## Problem 1. The profile

**Lecturer:** A proton is fixed at the origin and its electron is at $\mathbf r=(\mathbf s,\zeta)$. A projectile of charge $Ze$, mass $m$, speed $v$ and wave number $k=mv/\hbar$ is at $\mathbf R=(\mathbf b,z)$, with $\mathbf b$ and $\mathbf s$ normal to the beam. We adopt four premises.

1. The motion is nonrelativistic and the forces are electrostatic.
2. The projectile is distinguishable from the target electron, so there is no exchange.
3. The path is straight: $ka_0\gg1$, with $a_0$ the Bohr radius, the kinetic energy is large compared with $|Z|e^2/(4\pi\varepsilon_0a_0)$, and the scattering angle $\theta$ is small. The transfer $\mathbf q=\mathbf k_i-\mathbf k_f$, of length $2k\sin(\theta/2)$, is taken normal to the beam.
4. The target electron is frozen: the atom's excitation energies are set to zero, so $\mathbf r$ stays fixed during the passage.

Write the elastic amplitude $f$, defined by the outgoing wave $fe^{ikR}/R$, as an integral over $\mathbf b$.

### Solution

**Student:** The interaction is

$$V=-n\hbar v\left(\frac1R-\frac1{|\mathbf R-\mathbf r|}\right),\qquad n=-\frac{Ze^2}{4\pi\varepsilon_0\hbar v},$$

so $n$ is positive for an incident electron. I write the wave as $e^{ikz}\phi$ and drop $\nabla^2\phi$ by premise 3. Then $i\hbar v\,\partial_z\phi=V\phi$, and $\phi$ goes from 1 before the atom to $e^{i\chi}$ behind it, with $\chi=-(\hbar v)^{-1}\int V\,dz$. But the line integral of a Coulomb potential diverges. How can this phase exist?

**Lecturer:** Integrate both terms from $-L$ to $L$. For large $L$ the proton gives $2\ln(2L/b)$ and the electron gives $2\ln(2L/|\mathbf b-\mathbf s|)$. The length $L$ cancels in the difference:

$$\chi=2n\ln\frac{|\mathbf b-\mathbf s|}{b},\qquad W=1-e^{i\chi}=1-\left(\frac{|\mathbf b-\mathbf s|}{b}\right)^{2in}.\tag{1}$$

The function $W$ is the profile. For fixed $\mathbf r$ the amplitude is $-(m/2\pi\hbar^2)\int d^3R\,e^{i\mathbf q\cdot\mathbf R}V\phi$. Because $\mathbf q$ is transverse and $V\phi=i\hbar v\,\partial_z\phi$, the $z$ integral gives $-i\hbar vW$. The elastic amplitude is the expectation value $\langle\cdots\rangle$ in the 1s state. That state is spherical, so $w(b)=\langle W\rangle$ does not depend on the direction of $\mathbf b$, and

$$f=\frac{ik}{2\pi}\int d^2b\,e^{i\mathbf q\cdot\mathbf b}\,w(b)=ik\int_0^\infty b\,J_0(qb)\,w(b)\,db.\tag{2}$$

This is the Glauber amplitude.

## Problem 2. The first two orders

**Lecturer:** From now on lengths, including $f$, are in units of $a_0$, wave numbers are in units of $1/a_0$, and $Q=q/2$. The 1s density is $e^{-2r}/\pi$. Expand $f=f_1+f_2+\dots$ in powers of $n$ at fixed $k$. Identify $f_1$ and find the phase of $f_2$.

### Solution

**Student:** The profile is $W=-i\chi+\chi^2/2+\dots$, so $f_1$ is $k/2\pi$ times the two-dimensional Fourier transform of $\langle\chi\rangle$. The Born amplitude is a three-dimensional transform. Why should they agree?

**Lecturer:** The third integration is inside $\chi$. With transverse $\mathbf q$,

$$f_1=-\frac{k}{2\pi\hbar v}\int d^3R\,e^{i\mathbf q\cdot\mathbf R}\langle V\rangle,$$

and $k/\hbar v=m/\hbar^2$ makes this the first Born amplitude. The transform of $1/R$ is $4\pi/q^2$ and the form factor is $\langle e^{i\mathbf q\cdot\mathbf r}\rangle=(1+Q^2)^{-2}$. Hence

$$f_1=\frac{2kn}{q^2}\left[1-\frac1{(1+Q^2)^2}\right]=kn\,\frac{2+Q^2}{2(1+Q^2)^2}.\tag{3}$$

**Student:** The next term is

$$f_2=\frac{ik}{2}\int_0^\infty b\,J_0(qb)\,\langle\chi^2\rangle\,db.$$

Its integrand is real, so $f_2$ is purely imaginary. Is that an accident of second order?

**Lecturer:** No. Reversing the sign of $n$ conjugates $w$, so (2) gives $f(-n)=-f(n)^*$. Odd orders are therefore real and even orders imaginary, and $|f|^2$ is unchanged when the projectile's charge is reversed.

## Problem 3. The Mellin transform of the profile

**Lecturer:** Without expanding in $n$, find the behaviour of $w$ at large $b$ and evaluate

$$M(\sigma)=\int_0^\infty b^{2\sigma-1}w(b)\,db.$$

### Solution

**Student:** I need the moments of $s=r\sin\vartheta$, where $\vartheta$ is the electron's polar angle. The radial and angular averages factorise, and the duplication formula of the gamma function gives, for $\operatorname{Re}\sigma>-1$,

$$\langle s^{2\sigma}\rangle=\frac{\Gamma(2\sigma+3)}{2^{2\sigma+1}}\cdot\frac{\sqrt\pi\,\Gamma(1+\sigma)}{2\,\Gamma(\sigma+\frac32)}=\Gamma(1+\sigma)\Gamma(2+\sigma).\tag{4}$$

For $b>s$, with $\varphi$ the angle between $\mathbf b$ and $\mathbf s$, I expand both factors of $(1-se^{i\varphi}/b)^{in}(1-se^{-i\varphi}/b)^{in}$ binomially. The mean over $\varphi$ is $1-n^2s^2/b^2+\dots$. The density falls exponentially and $\langle s^2\rangle=2$, so

$$w(b)\simeq\frac{2n^2}{b^2}\qquad(b\to\infty).\tag{5}$$

Since also $|w|\le2$, the integral $M$ converges for $0<\operatorname{Re}\sigma<1$.

**Lecturer:** Now use the Fourier transform of a power,

$$\int d^2b\,e^{i\mathbf q\cdot\mathbf b}\,b^{-2\alpha}=\pi A(\alpha)\,Q^{2\alpha-2},\qquad A(\alpha)=\frac{\Gamma(1-\alpha)}{\Gamma(\alpha)}.\tag{6}$$

It converges for $\frac14<\operatorname{Re}\alpha<1$ and is defined elsewhere by analytic continuation. The convolution theorem and $A(\alpha)A(1-\alpha)=1$ give

$$\int\frac{d^2b}{b^{2\alpha}\,|\mathbf b-\mathbf s|^{2\beta}}=\pi s^{2-2\alpha-2\beta}A(\alpha)A(\beta)A(2-\alpha-\beta)\tag{7}$$

for $\operatorname{Re}\alpha<1$, $\operatorname{Re}\beta<1$ and $\operatorname{Re}(\alpha+\beta)>1$. We need $\alpha=1-\sigma-\beta$ and $\beta=-in$.

**Student:** Then your conditions demand both $\operatorname{Re}\sigma>0$ and $\operatorname{Re}\sigma<0$. And you have left out the 1 in the profile.

**Lecturer:** One step answers both objections. Start with $0<\operatorname{Re}\beta<1$, and let $g(b)$ be the angular mean of $(b/|\mathbf b-\mathbf s|)^{2\beta}$. For $-\operatorname{Re}\beta<\operatorname{Re}\sigma<0$ formula (7) applies, and

$$\int_0^\infty b^{2\sigma-1}g\,db=\int_0^1b^{2\sigma-1}g\,db+\int_1^\infty b^{2\sigma-1}(g-1)\,db-\frac1{2\sigma}.$$

The right side continues analytically into $0<\operatorname{Re}\sigma<1$. There $1/(2\sigma)=\int_0^1b^{2\sigma-1}db$, so the continued expression is the transform of $g-1$. That transform is analytic in $\beta$ for $-\operatorname{Re}\sigma<\operatorname{Re}\beta<1$, and we may set $\beta=-in$. Divide (7) by $2\pi$, reverse the sign and average with (4):

$$M(\sigma)=-\frac12A(-in)\,\frac{\Gamma(\sigma-in)\,\Gamma(-\sigma)\,\Gamma(2+\sigma)}{\Gamma(1-\sigma+in)}.\tag{8}$$

## Problem 4. The amplitude in closed form

**Lecturer:** Obtain $f$ from (8), and extract $f_2$.

### Solution

**Student:** Mellin inversion gives $w=(\pi i)^{-1}\int b^{-2\sigma}M(\sigma)\,d\sigma$ along an upward vertical line. I put this into (2) with $\frac34<\operatorname{Re}\sigma<1$, where the $b$ integral converges absolutely and equals $\frac12A(\sigma)Q^{2\sigma-2}$ by (6). Using $\Gamma(-\sigma)\Gamma(2+\sigma)=-(1+\sigma)\Gamma(\sigma)\Gamma(1-\sigma)$, I find

$$f=ik\int\frac{d\sigma}{2\pi i}\,H(\sigma)\,Q^{2\sigma-2},\qquad H(\sigma)=\frac{1+\sigma}{2}\,A(-in)\,\frac{\Gamma(1-\sigma)^2\,\Gamma(\sigma-in)}{\Gamma(1-\sigma+in)}.\tag{9}$$

That trades one integral for another. What have I gained?

**Lecturer:** You know its poles. They are simple at $\sigma=in-j$, with $j=0,1,2,\dots$, and double at $\sigma=1,2,\dots$. For $Q>1$ close the contour to the left, where $\Gamma(\sigma-in)$ has the residues $(-1)^j/j!$. Put $\mu=1-in$, write $(\mu)_j=\Gamma(\mu+j)/\Gamma(\mu)$, and use $|\Gamma(1+in)|^2=\pi n/\sinh\pi n$:

$$f=\frac{kn}{2Q^2}\,\frac{\pi n}{\sinh\pi n}\,Q^{2in}\,S,\qquad S=\sum_{j=0}^\infty(1+in-j)\left[\frac{(\mu)_j}{j!}\right]^2\left(-\frac1{Q^2}\right)^j.\tag{10}$$

The sum consists of a Gauss hypergeometric series and its derivative:

$$S=(1+in)\,{}_2F_1(\mu,\mu;1;-Q^{-2})+\frac{\mu^2}{Q^2}\,{}_2F_1(\mu+1,\mu+1;2;-Q^{-2}).\tag{11}$$

**Student:** The series diverges for $Q<1$, and small angles lie there.

**Lecturer:** By Stirling's formula $H$ falls as $e^{-\pi|\operatorname{Im}\sigma|}$ times a power, so (9) is analytic at every positive $Q$. So are the functions in (11), and the equality extends to all $Q>0$.

For the expansion, set $x=-Q^{-2}$ and use $(\mu)_j/j!=1-in\,h_j+O(n^2)$, where $h_j$ is the $j$th harmonic number and $h_0=0$. Then

$$Q^{2in}S=\sum_j(1-j)x^j+in\sum_j\left[1+2(1-j)(\ln Q-h_j)\right]x^j+O(n^2).$$

The first sum is $(1-2x)/(1-x)^2$ and reproduces (3). The second follows from $\sum_jh_jx^j=-\ln(1-x)/(1-x)$ and its derivative, and gives

$$f_2=\frac{ikn^2}{2(1+Q^2)^2}\left[2(2+Q^2)\ln\frac{1+Q^2}{Q}+Q^2-1\right].\tag{12}$$

## Problem 5. Large momentum transfer

**Lecturer:** Find the limit of (10) for $Q\to\infty$ at fixed $n$, and compare it with Rutherford scattering.

### Solution

**Student:** Large $q$ probes small $b$, where the proton's phase varies fastest. I expect the Rutherford modulus $2k|n|/q^2$, which is also the limit of $|f_1|$.

**Lecturer:** Keep the term $j=0$ of (10) and compare it with (4) at $\sigma=in$:

$$f\simeq f_C\,\langle s^{2in}\rangle,\qquad f_C=\frac{2kn}{q^2}\,\frac{\Gamma(1-in)}{\Gamma(1+in)}\,Q^{2in}.\tag{13}$$

The factor $f_C$ has the Rutherford modulus, so the law $q^{-4}$ for the cross section holds. Its coefficient, however, is multiplied by

$$D=|\langle s^{2in}\rangle|^2=(1+n^2)\left(\frac{\pi n}{\sinh\pi n}\right)^2.\tag{14}$$

The mean of a varying phase factor has modulus below 1, so $D<1$ for $n\ne0$. Since $D=1-(\pi^2/3-1)n^2+O(n^4)$, the elastic cross section reaches Rutherford's value when $n\to0$ as well.

**Student:** The electron cannot screen the proton at $b\to0$. Where has the rest gone?

**Lecturer:** For $b\ll s$, equation (1) gives $e^{i\chi}\simeq b^{-2in}s^{2in}$. The first factor produces $f_C$ through (6). The second depends on the electron's position and so acts on the atom. Label the atomic states by $\nu$, continuum included, with $\nu=0$ for 1s. The close collision with the proton contributes the amplitude $f_C\langle\nu|s^{2in}|0\rangle$ to the state $\nu$, and by closure the squared moduli of these matrix elements add up to 1. Of this scattering by the proton, the elastic channel has the share $D$, and excitation and ionisation have the share $1-D$.

## Problem 6. Small momentum transfer

**Lecturer:** Find $f$ for $Q\to0$.

### Solution

**Student:** I shift the contour in (9) to the right, past the double pole at $\sigma=1$. Let $\psi$ be the digamma function and $\gamma=-\psi(1)$ Euler's constant. With $\psi(in)=\psi(1+in)+i/n$,

$$H(1+\epsilon)=\frac{n^2}{\epsilon^2}\left\{1+\epsilon\left[\frac12+2\gamma+2\operatorname{Re}\psi(1+in)+\frac in\right]+O(\epsilon^2)\right\}.$$

The pole is encircled clockwise, so it contributes $-ik$ times the residue of $HQ^{2\epsilon}$. The pole at $\sigma=2$ sets the remainder:

$$f=kn+2ikn^2\left[\ln\frac1Q-C\right]+O(Q^2\ln Q),\qquad C=\frac14+\gamma+\operatorname{Re}\psi(1+in).\tag{15}$$

The real part tends to the Born value $kn$, but the imaginary part diverges logarithmically. The mean potential of this atom falls exponentially. Have the continuations produced a false singularity?

**Lecturer:** Check it directly in (2). The tail (5) contributes $2ikn^2\int J_0(qb)\,db/b$, and the Bessel function cuts this integral off at $b\sim1/q$. That gives $2ikn^2\ln(1/q)$, with the coefficient of (15) and of the small-$Q$ limit of (12). The tail arises because a frozen atom has a dipole moment. Its phase $\chi\simeq-2n\,\mathbf s\cdot\mathbf b/b^2$ has zero mean, but its mean square is $4n^2/b^2$.

## Problem 7. The origin of the divergence

**Lecturer:** Keep the straight path and give up premise 4. Show at second order in $n$ that the excitation energies remove the tail (5).

### Solution

**Student:** With $z=vt$, first-order time-dependent perturbation theory gives the transition amplitudes

$$c_\nu(b)=-\frac{i}{\hbar v}\int dz\,e^{i\kappa_\nu z}\langle\nu|V|0\rangle,\qquad\kappa_\nu=\frac{E_\nu-E_0}{\hbar v}.$$

The amplitude to remain in 1s is $1-w$. Conservation of probability gives $\operatorname{Re}w=\frac12\sum_\nu|c_\nu|^2$ at second order, and by (2) it is $\operatorname{Re}w$ that determines $\operatorname{Im}f$. But each $\kappa_\nu$ tends to zero at high speed. How can it remove a divergence?

**Lecturer:** It enters through the product $\kappa_\nu b$, and $b$ is unbounded. Take the dipole term $V=n\hbar v\,\mathbf r\cdot\mathbf R/R^3$, which produced the tail, and let $\xi$ be the component of $\mathbf s$ along $\mathbf b$. The $z$ integrals are modified Bessel functions:

$$c_\nu=-2in\kappa_\nu\left[\xi_{\nu0}K_1(\kappa_\nu b)+i\zeta_{\nu0}K_0(\kappa_\nu b)\right].$$

Choose atomic states of definite parity under $\zeta\to-\zeta$. Then at least one of the matrix elements $\xi_{\nu0}$ and $\zeta_{\nu0}$ vanishes for each state, and

$$\operatorname{Re}w=2n^2\sum_{\nu\ne0}\kappa_\nu^2\left[|\xi_{\nu0}|^2K_1^2(\kappa_\nu b)+|\zeta_{\nu0}|^2K_0^2(\kappa_\nu b)\right].\tag{16}$$

If every $\kappa_\nu$ is sent to zero, then $\kappa_\nu K_1\to1/b$ and $\kappa_\nu K_0\to0$. Closure gives $\sum|\xi_{\nu0}|^2=\sum|\zeta_{\nu0}|^2=1$, and (5) returns.

In hydrogen, however, every excited state has $\kappa_\nu\ge\kappa_1$, where $\kappa_1$ belongs to the gap $\frac38E_h$ and $E_h$ is the Hartree energy. The functions $uK_0(u)$ and $uK_1(u)$ decrease for $u\ge1$, since their derivatives are $K_0-uK_1$ and $-uK_0$, and $K_1>K_0>0$. For $\kappa_1b\ge1$ the sum (16) therefore obeys

$$\operatorname{Re}w\le2n^2\kappa_1^2\left[K_0^2(\kappa_1b)+K_1^2(\kappa_1b)\right].$$

This bound falls exponentially, so the contribution of the dipole term from $b\ge1/\kappa_1$ to $\operatorname{Im}f$ is finite at $q=0$. The logarithmic divergence comes from setting the excitation energies to zero. Freezing the electron at the distances $b\sim1/q$ requires $q\gg\kappa_1$.

## Problem 8. Electrons on H(1s) at 100 eV

**Lecturer:** Evaluate the elastic cross section $d\sigma/d\Omega=|f|^2$ for electrons of energy $E=$ 100 eV. Compare it with the Born value $f_1^2$, and evaluate the two limits.

### Solution

**Student:** With $Z=-1$ and $m=m_e$, the speed is $v=$ 5.93 × 10⁶ m/s, so $k=$ 2.71 and $n=$ 0.369. Their product is 1, by the definition of $a_0$. The small parameters of premises 1 and 3 are $v/c=$ 0.0198, $1/k=$ 0.369 and $E_h/E=$ 0.272. I take $Q=k\sin(\theta/2)$ and evaluate (3), (10) and (11). Amplitudes are in units of $a_0$ and cross sections in $a_0^2$ per steradian.

| $\theta$ (degrees) | $Q$ | $f_1$ | $\operatorname{Re}f$ | $\operatorname{Im}f$ | Born $f_1^2$ | Glauber $\lvert f\rvert^2$ |
|---|---|---|---|---|---|---|
| 5 | 0.118 | 0.979 | 0.956 | 1.28 | 0.959 | 2.54 |
| 10 | 0.236 | 0.922 | 0.864 | 0.777 | 0.850 | 1.35 |
| 20 | 0.471 | 0.744 | 0.639 | 0.371 | 0.554 | 0.546 |
| 30 | 0.702 | 0.560 | 0.447 | 0.227 | 0.313 | 0.252 |
| 40 | 0.927 | 0.413 | 0.311 | 0.168 | 0.171 | 0.125 |

At 5° the imaginary part exceeds the real part, and the cross section is 2.65 times the Born value. At 40° the ratio is 0.731. But $f_2$ is imaginary and $f_1$ real, so their squared moduli add. How can the ratio fall below 1?

**Lecturer:** The real term $f_3$ interferes with $f_1$ at the same order:

$$|f|^2=f_1^2+\left(|f_2|^2+2f_1f_3\right)+O(k^2n^6).$$

The odd orders beyond the first make up the difference $\operatorname{Re}f-f_1$. At 40° that difference is negative, and it removes more from the cross section than $(\operatorname{Im}f)^2$ adds. By the symmetry found in Problem 2, a positron of the same energy has the same Glauber cross sections.

**Student:** For the limits, (14) gives $D=$ 0.740. In (15) the real part tends to 1, the prefactor of the bracket is $2kn^2=$ 0.738, and $C=$ 0.397. Can I use these limits at the two ends of the angular range?

**Lecturer:** The premises restrict both. At this energy $Q$ cannot exceed 2.71, and it takes that value in backscattering, outside premise 3. The factor $D$ is thus a limit of the formula, and the small angles here do not reach the regime $Q\gg1$.

At the forward end, the gap of 10.2 eV gives $\kappa_1=$ 0.138, so the dipole tail is cut off beyond about 7.23 Bohr radii. The equality $q=\kappa_1$ holds at $\theta=$ 2.92°. Premise 4 requires angles large compared with this one, and the unbounded growth of $\operatorname{Im}f$ below it belongs to the frozen atom.

The Glauber cross section crosses the Born curve just below 20°, as the plot of both against $\theta$ at $E=$ 100 eV shows. Of its two parts, $(\operatorname{Im}f)^2$ supplies the excess at smaller angles and keeps rising to the left of the line $q=\kappa_1$, where premise 4 fails. The part $(\operatorname{Re}f)^2$ joins the Born curve in the forward direction, but at the larger angles it falls short of that curve by more than $(\operatorname{Im}f)^2$ adds.

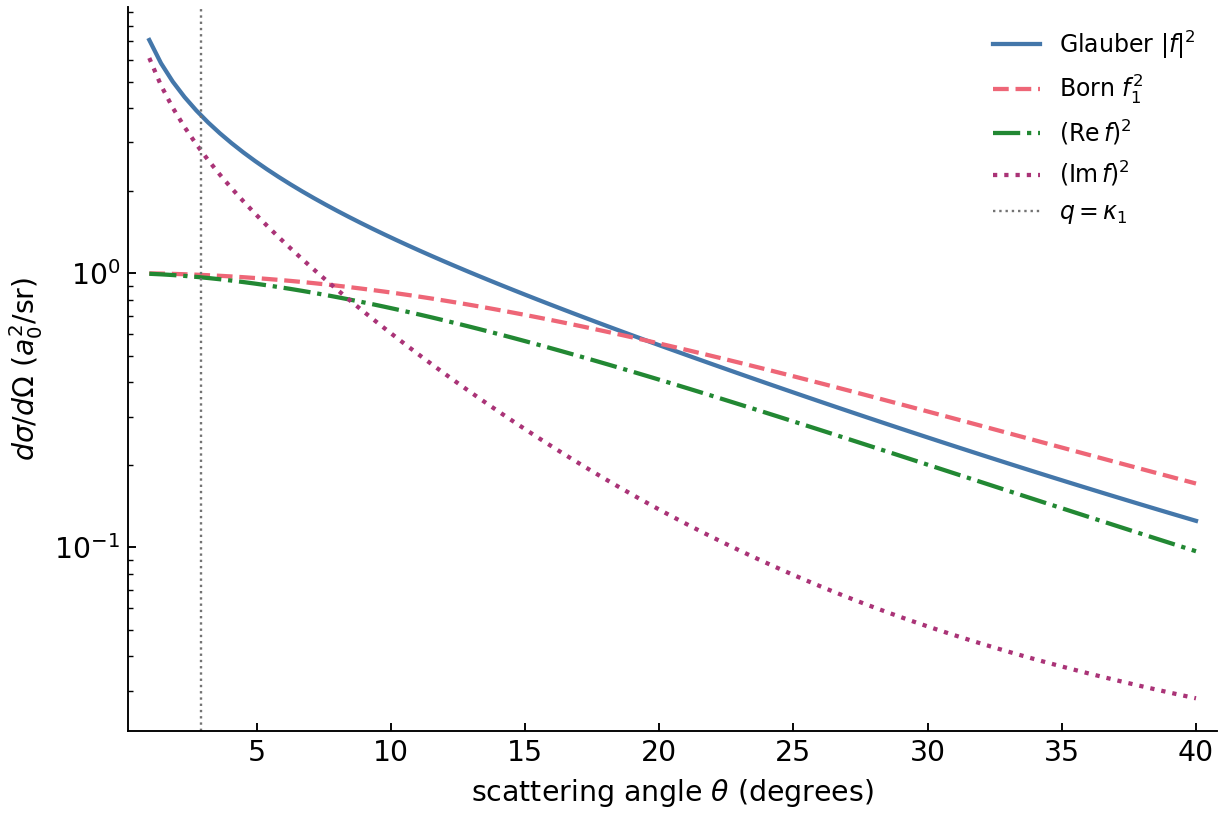

